# Response of the ethylene π system to changed parameters in time-dependent Hartree–Fock theory

## Question

Two π electrons occupy two orthonormal carbon orbitals at fixed positions $x_1=-R/2$ and $x_2=+R/2$, each site carrying a core charge $+e$. The Pariser–Parr–Pople Hamiltonian is

$$H_0=-\beta\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{p=1,2}n_{p\uparrow}n_{p\downarrow}+V(n_1-1)(n_2-1),$$

with $\beta>0$ and $n_p=n_{p\uparrow}+n_{p\downarrow}$. In Mulliken notation the site integrals are $(11|11)=(22|22)=U$ and $(11|22)=V$; those containing an overlap density are zero. The assumed reference parameters are $\beta=$ 2.5 eV, $U=$ 11 eV, $V=$ 7.5 eV and $R=$ 1.35 Å, and all results belong to this model. We set $\hbar=1$, so frequencies are energies.

The charge imbalance and the spin imbalance are

$$D=\tfrac12(n_1-n_2),\qquad M=\tfrac12\left[(n_{1\uparrow}-n_{1\downarrow})-(n_{2\uparrow}-n_{2\downarrow})\right].$$

The dipole moment along the bond is $eRD$. The polarizability is $\alpha(\omega)=-e^2R^2\langle\langle D;D\rangle\rangle_\omega$, and the staggered spin susceptibility is $\chi(\omega)=-\langle\langle M;M\rangle\rangle_\omega$.

1. Derive the time-dependent Hartree–Fock (TDHF) linear response function from the Ehrenfest theorem.
2. Find $\alpha(\omega)$, $\chi(\omega)$ and their poles $\Omega_S$ and $\Omega_T$.
3. Predict the sign and size of the changes in $\Omega_S$, $\Omega_T$, $\alpha(0)$ and $\chi(0)$, first by reasoning and then by calculation. Each change starts from the reference model.
   - (a) $U$ rises by 0.3 eV at fixed $V$.
   - (b) $U$ and $V$ both fall by 1 eV.
   - (c) The bond is twisted by $\varphi=$ 20°. Assume $\beta\to\beta\cos\varphi$ with $U$, $V$ and $R$ fixed.
   - (d) The bond is stretched by $\delta R=$ 0.02 Å. Assume $\beta\to\beta\exp(-\delta R/\ell)$ and $V\to V-s\,\delta R$ at fixed $U$, with assumed values $\ell=$ 0.3 Å and $s=$ 3 eV/Å.
4. How do $\alpha$ and $\chi$ of the reference model change when $\omega$ is raised from zero to 1 eV, and then to 4 eV?
5. At what twist angle does $\Omega_T$ vanish, and what happens at 60°?

## Solution

### 1. The response function

Let $|0\rangle$ be a stationary Hartree–Fock determinant, and let $\langle\cdots\rangle$ denote its expectation values. The operators $q_\mu^\dagger$ excite an electron from an occupied to a virtual orbital and are normalized so that $\langle[q_\mu,q_\nu^\dagger]\rangle=\delta_{\mu\nu}$. Take $H(t)=H_0+f(t)Q$ with Hermitian $Q$ and $f(t)=f_\omega\mathrm e^{-\mathrm i\omega t}+\text{c.c.}$ The response function is defined so that the first-order change of a Hermitian observable $P$ has the component $\langle\langle P;Q\rangle\rangle_\omega f_\omega\mathrm e^{-\mathrm i\omega t}$.

The state is

$$|t\rangle=\mathrm e^{\mathrm i\kappa(t)}|0\rangle,\qquad \kappa=\sum_\mu\left(\kappa_\mu q_\mu^\dagger+\kappa_\mu^*q_\mu\right),$$

and each orbital rotation operator $G$ is required to obey the Ehrenfest equation

$$\mathrm i\frac{d}{dt}\langle t|G|t\rangle=\langle t|[G,H(t)]|t\rangle. \tag{1}$$

Expectation values expand as $\langle t|G|t\rangle=\langle G\rangle+\langle[G,\mathrm i\kappa]\rangle+\dots$ In zeroth order, (1) is Brillouin's condition $\langle[q_\mu,H_0]\rangle=0$. For a rotation within the occupied or within the virtual space, $\langle[G,Z]\rangle=0$ for any operator $Z$. By the Jacobi identity and Brillouin's condition, its first-order equation reads $0=0$.

Write the $\mathrm e^{-\mathrm i\omega t}$ component of $\mathrm i\kappa$ as $\sum_\mu(X_\mu q_\mu^\dagger-Y_\mu q_\mu)$. Then $X_\mu$ and $Y_\mu$ are the first-order amplitudes of the expectation values of $q_\mu$ and $q_\mu^\dagger$. Define

$$A_{\mu\nu}=\langle[[q_\mu,H_0],q_\nu^\dagger]\rangle,\qquad B_{\mu\nu}=-\langle[[q_\mu,H_0],q_\nu]\rangle,\qquad g_\mu=\langle[q_\mu,Q]\rangle.$$

With $G=q_\mu$ and $G=q_\mu^\dagger$, the first order of (1) gives

$$\omega X=AX+BY+f_\omega g,\qquad \omega Y=-B^*X-A^*Y-f_\omega g^*.$$

These equations combine into

$$\left(E^{[2]}-\omega S^{[2]}\right)\begin{pmatrix}X\\Y\end{pmatrix}=-f_\omega Q^{[1]},$$

$$E^{[2]}=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\qquad S^{[2]}=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad Q^{[1]}=\begin{pmatrix}g\\g^*\end{pmatrix}.$$

The amplitude of $\langle[P,\mathrm i\kappa]\rangle$ is $\sum_\mu(p_\mu^*X_\mu+p_\mu Y_\mu)$, where $p_\mu=\langle[q_\mu,P]\rangle$. With $P^{[1]}$ the column formed from $p$ and $p^*$,

$$\boxed{\langle\langle P;Q\rangle\rangle_\omega=-P^{[1]\dagger}\left(E^{[2]}-\omega S^{[2]}\right)^{-1}Q^{[1]}} \tag{2}$$

This holds for the single-determinant state, to first order in $f$, at frequencies where the inverse exists.

For real closed-shell orbitals, with $i,j$ occupied and $a,b$ virtual, choose $q_{ai}^\dagger=(c^\dagger_{a\uparrow}c_{i\uparrow}\pm c^\dagger_{a\downarrow}c_{i\downarrow})/\sqrt2$. The upper sign gives the singlet and the lower sign the triplet with zero spin projection. The spin-free $H_0$ does not couple them, and the Slater–Condon rules give

$$A^S_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+2(ia|jb)-(ij|ab),\qquad B^S_{ai,bj}=2(ia|jb)-(ib|ja),$$

$$A^T_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}-(ij|ab),\qquad B^T_{ai,bj}=-(ib|ja).$$

### 2. The reference model

Symmetry fixes the orbitals as $|i\rangle=(|1\rangle+|2\rangle)/\sqrt2$ and $|a\rangle=(|1\rangle-|2\rangle)/\sqrt2$. The two diagonal Fock elements in the site basis are equal, and the off-diagonal element is $-\beta-V/2$. Hence

$$\varepsilon_a-\varepsilon_i=2\beta+V,\qquad (ii|aa)=\tfrac12(U+V),\qquad (ia|ia)=\tfrac12(U-V)\equiv K.$$

Each block has one excitation, with

$$A^S=2\beta+K,\quad B^S=K,\qquad A^T=2\beta-K,\quad B^T=-K.$$

The probes are $D=(q_S+q_S^\dagger)/\sqrt2$ and $M=(q_T+q_T^\dagger)/\sqrt2$, so each has the vector $(1,1)^{\mathsf T}/\sqrt2$ in its own block. Inverting the $2\times2$ matrix in (2) gives $-(A-B)/(A^2-B^2-\omega^2)$. In both blocks $A-B=2\beta$. With $k_S=\beta+K$ and $k_T=\beta-K$,

$$\alpha(\omega)=\frac{2\beta e^2R^2}{\Omega_S^2-\omega^2},\qquad \chi(\omega)=\frac{2\beta}{\Omega_T^2-\omega^2},\qquad \Omega_{S,T}^2=4\beta k_{S,T}, \tag{3}$$

$$\alpha(0)=\frac{e^2R^2}{2k_S},\qquad \chi(0)=\frac{1}{2k_T}. \tag{4}$$

The reference model has $K=$ 1.75 eV, which is smaller than $\beta$, so both poles are real: $\Omega_S=$ 6.52 eV and $\Omega_T=$ 2.74 eV. The polarizability volume $\alpha'=\alpha(0)/4\pi\varepsilon_0$ is 3.09 Å³, and $\chi(0)=$ 0.667 eV⁻¹.

**Meaning of $k_S$ and $k_T$.** The interaction energy is $U-V$ when both electrons share a site and zero otherwise. Put the electron of spin $\sigma$ in the orbital $\cos\theta_\sigma|i\rangle+\sin\theta_\sigma|a\rangle$. The probability of a shared site is then $\tfrac12(1+\sin2\theta_\uparrow\sin2\theta_\downarrow)$, so

$$E=-\beta(\cos2\theta_\uparrow+\cos2\theta_\downarrow)+K(1+\sin2\theta_\uparrow\sin2\theta_\downarrow). \tag{5}$$

The expectation values $d$ and $m$ of $D$ and $M$ satisfy $\sin2\theta_\uparrow=d+m$ and $\sin2\theta_\downarrow=d-m$. To second order,

$$E=K-2\beta+k_Sd^2+k_Tm^2.$$

Thus $k_S$ is the stiffness against charge displacement and $k_T$ the stiffness against spin separation. Both distortions cost bonding energy. Repulsion opposes the first, which brings the electrons together, and favours the second, which keeps them apart. Minimizing this energy with a term linear in $d$ or $m$ reproduces (4).

### 3. Changes of the parameters

Logarithmic differentiation of (3) and (4), for $k_T>0$, gives the first-order estimates

$$\frac{\delta\Omega_{S,T}}{\Omega_{S,T}}=\frac{\delta\beta}{2\beta}+\frac{\delta\beta\pm\delta K}{2k_{S,T}},\qquad \frac{\delta\alpha}{\alpha}=\frac{2\,\delta R}{R}-\frac{\delta\beta+\delta K}{k_S},\qquad \frac{\delta\chi}{\chi}=-\frac{\delta\beta-\delta K}{k_T}, \tag{6}$$

where the upper sign belongs to the singlet and the responses are static.

**(a) Larger on-site repulsion.** Sharing a site becomes more costly: $\delta K=\delta U/2=$ 0.150 eV at fixed $\beta$. The charge coordinate stiffens, so $\Omega_S$ rises and $\alpha$ falls. The spin coordinate softens by the same amount, so $\Omega_T$ falls and $\chi$ rises. To first order, the relative triplet effects exceed the singlet effects in magnitude by the factor $k_S/k_T=$ 5.67. The product $\alpha(0)\Omega_S^2=2\beta e^2R^2$ stays fixed.

**(b) Equal reduction of $U$ and $V$.** None of the four quantities changes. The added operator is a multiple of $\sum_pn_{p\uparrow}n_{p\downarrow}+(n_1-1)(n_2-1)$, which is $1-1=0$ for a shared site and $0+0=0$ for separated electrons. The orbital gap does fall, from 12.5 eV to 11.5 eV. In $A$, however, the electron–hole attraction $(ii|aa)$ falls by the same amount and cancels this shift, while $K$ is unchanged.

**(c) Twist.** To leading order $\delta\beta=-\beta\varphi^2/2=$ −0.152 eV, with $\varphi$ in radians, and $\delta K=0$. Both stiffnesses decrease, so both static responses rise. Both poles fall, because the prefactor $4\beta$ in (3) decreases together with the stiffnesses. Since $k_T<k_S$, the triplet quantities show the larger relative changes. The effect is even in $\varphi$.

**(d) Stretch.** To first order $\delta\beta=-\beta\,\delta R/\ell=$ −0.167 eV and $\delta K=s\,\delta R/2=$ 0.0300 eV. Both changes lower $k_T$, so $\Omega_T$ falls and $\chi$ rises. In $k_S$ they compete. The bonding term wins, because $\beta/\ell=$ 8.33 eV/Å exceeds $s/2=$ 1.50 eV/Å, so $\Omega_S$ falls too. The polarizability gains 2.96% from the longer dipole arm and 3.22% from the smaller stiffness.

**Calculation.** Inserting the changed parameters into (3) and (4) without expansion gives the following values.

| Case | $k_S$ (eV) | $k_T$ (eV) | $\Omega_S$ (eV) | $\Omega_T$ (eV) | $\alpha'$ (Å³) | $\chi(0)$ (eV⁻¹) |
|---|---|---|---|---|---|---|
| reference | 4.25 | 0.750 | 6.52 | 2.74 | 3.09 | 0.667 |
| (a) | 4.40 | 0.600 | 6.63 | 2.45 | 2.98 | 0.833 |
| (b) | 4.25 | 0.750 | 6.52 | 2.74 | 3.09 | 0.667 |
| (c) | 4.10 | 0.599 | 6.21 | 2.37 | 3.20 | 0.834 |
| (d) | 4.12 | 0.559 | 6.21 | 2.29 | 3.28 | 0.895 |

The next table compares the estimates (6) with the calculated relative changes, in percent. A positive entry is an increase.

| Case | $\Omega_S$ | $\Omega_T$ | $\alpha(0)$ | $\chi(0)$ |
|---|---|---|---|---|
| (a) estimated | 1.76 | −10 | −3.53 | 20 |
| (a) calculated | 1.75 | −10.6 | −3.41 | 25 |
| (b) both | 0 | 0 | 0 | 0 |
| (c) estimated | −4.84 | −13.2 | 3.58 | 20.3 |
| (c) calculated | −4.80 | −13.4 | 3.68 | 25.2 |
| (d) estimated | −4.94 | −16.4 | 6.18 | 26.2 |
| (d) calculated | −4.78 | −16.5 | 6.27 | 34.2 |

The calculation confirms each predicted sign. The rise of $\chi$ exceeds its estimate in (a), (c) and (d): when $k_T$ loses a fraction $y$ of its value, (4) gives a relative rise of $y/(1-y)$, of which (6) keeps the first-order term.

Changes (a) and (c) raise $\chi$ by nearly the same amount but move $\alpha$ in opposite directions. The two responses together therefore distinguish stronger repulsion from weaker bonding, as the inversion of (4) shows:

$$\beta=\frac14\left[\frac{e^2R^2}{\alpha(0)}+\frac1{\chi(0)}\right],\qquad K=\frac14\left[\frac{e^2R^2}{\alpha(0)}-\frac1{\chi(0)}\right].$$

### 4. Change of frequency

**Reasoning.** By (3), each response is its static value times $1/(1-\omega^2/\Omega^2)$, with its own pole $\Omega$. Below the pole it grows, by the fraction $\omega^2/\Omega^2$ to leading order, and above the pole it is negative. Since $\Omega_T<\Omega_S$, the spin response grows faster and changes sign first. The polarizability has no pole at $\Omega_T$, because $D$ has no component in the triplet block.

**Calculation.** At 1 eV the estimated increases are 2.35% for $\alpha$ and 13.3% for $\chi$. The full factors give 2.41% and 15.4%. The frequency 4 eV lies between the poles, and there $\alpha/\alpha(0)=$ 1.60 and $\chi/\chi(0)=$ −0.882. The dipole follows its field in phase, while the spin imbalance oscillates in antiphase to its field.

### 5. Twisting to the triplet instability

**Reasoning.** Twisting lowers $\beta_\varphi=\beta\cos\varphi$ at fixed $K$. The spin stiffness vanishes at $\beta_\varphi=K$, where the charge stiffness is still $U-V$. As this point is approached, $\Omega_T$ tends to zero and $\chi(0)$ diverges, while $\Omega_S$ and $\alpha(0)$ stay finite.

**Calculation.** The critical angle is $\varphi_c=\arccos(K/\beta)=$ 45.6°. There $\Omega_S=\sqrt{2}(U-V)=$ 4.95 eV and $\alpha'=$ 3.75 Å³.

At 60°, (3) gives $\Omega_T^2=$ −2.50 eV². The undriven linear equations then have a solution growing as $\exp(|\Omega_T|t)$, and the closed-shell determinant is a saddle point of the energy. Along $d=0$, (5) becomes

$$E=-2\beta_\varphi\sqrt{1-m^2}+K(1-m^2).$$

For $\beta_\varphi<K$ its minima lie at $m=\pm\sqrt{1-\beta_\varphi^2/K^2}$, lower than the closed-shell energy by $(K-\beta_\varphi)^2/K$. At this angle $|m|=$ 0.700, and the lowering is 0.143 eV.

The levels of $H_0$ itself follow from the same two-site basis. The triplet has one electron on each site and energy zero. The symmetric covalent and ionic singlets have diagonal energies $0$ and $U-V$ and are coupled by $-2\beta_\varphi$, so the ground state lies at $K-\sqrt{K^2+4\beta_\varphi^2}$. The singlet–triplet gap $\sqrt{K^2+4\beta_\varphi^2}-K$ is positive for $\beta_\varphi>0$ and equals 2.16 eV at $\varphi_c$. The vanishing TDHF pole therefore marks an instability of the closed-shell determinant at an angle where the singlet and triplet levels of $H_0$ remain apart.

The triplet pole drops steeply to zero at $\varphi_c=$ 45.6°, while $\Omega_S$ and the singlet–triplet gap of $H_0$ pass smoothly through this angle and stay finite. The three energies are plotted against the twist angle, with $\beta_\varphi=\beta\cos\varphi$ at fixed $\beta=$ 2.5 eV and $K=$ 1.75 eV. Beyond $\varphi_c$ the pole $\Omega_T$ is imaginary, and the rising branch of $|\Omega_T|$ is the growth rate of the instability.

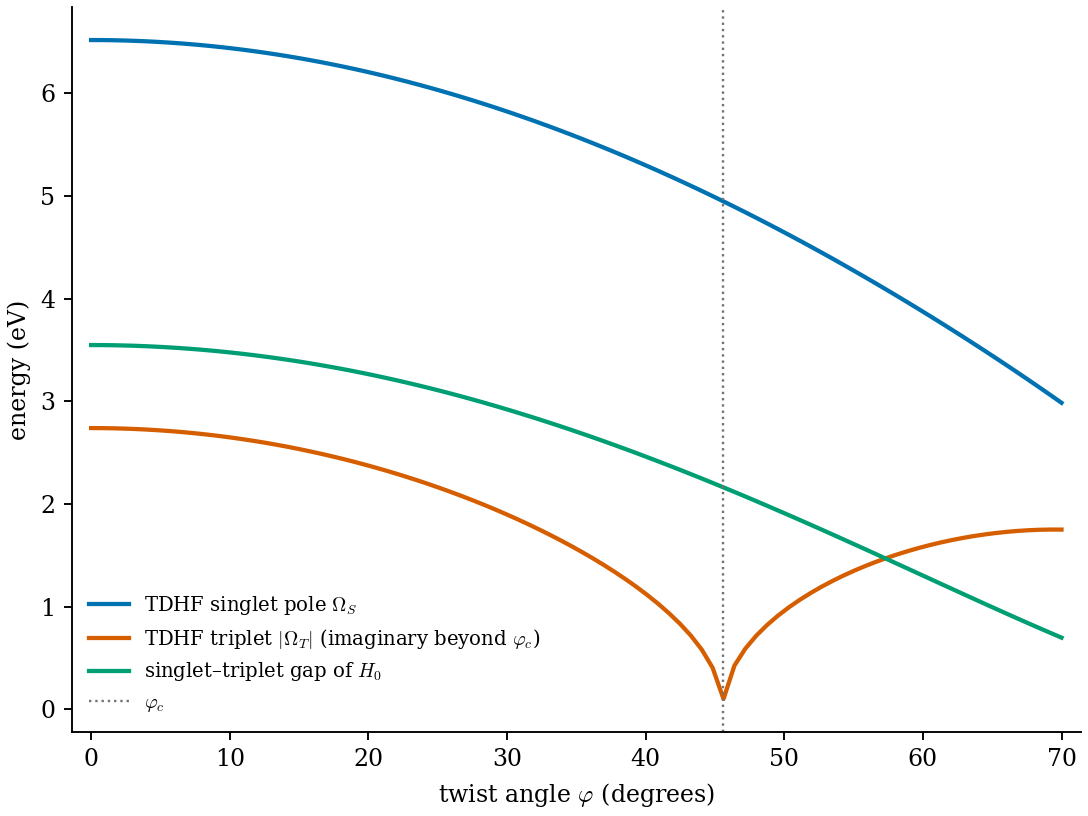

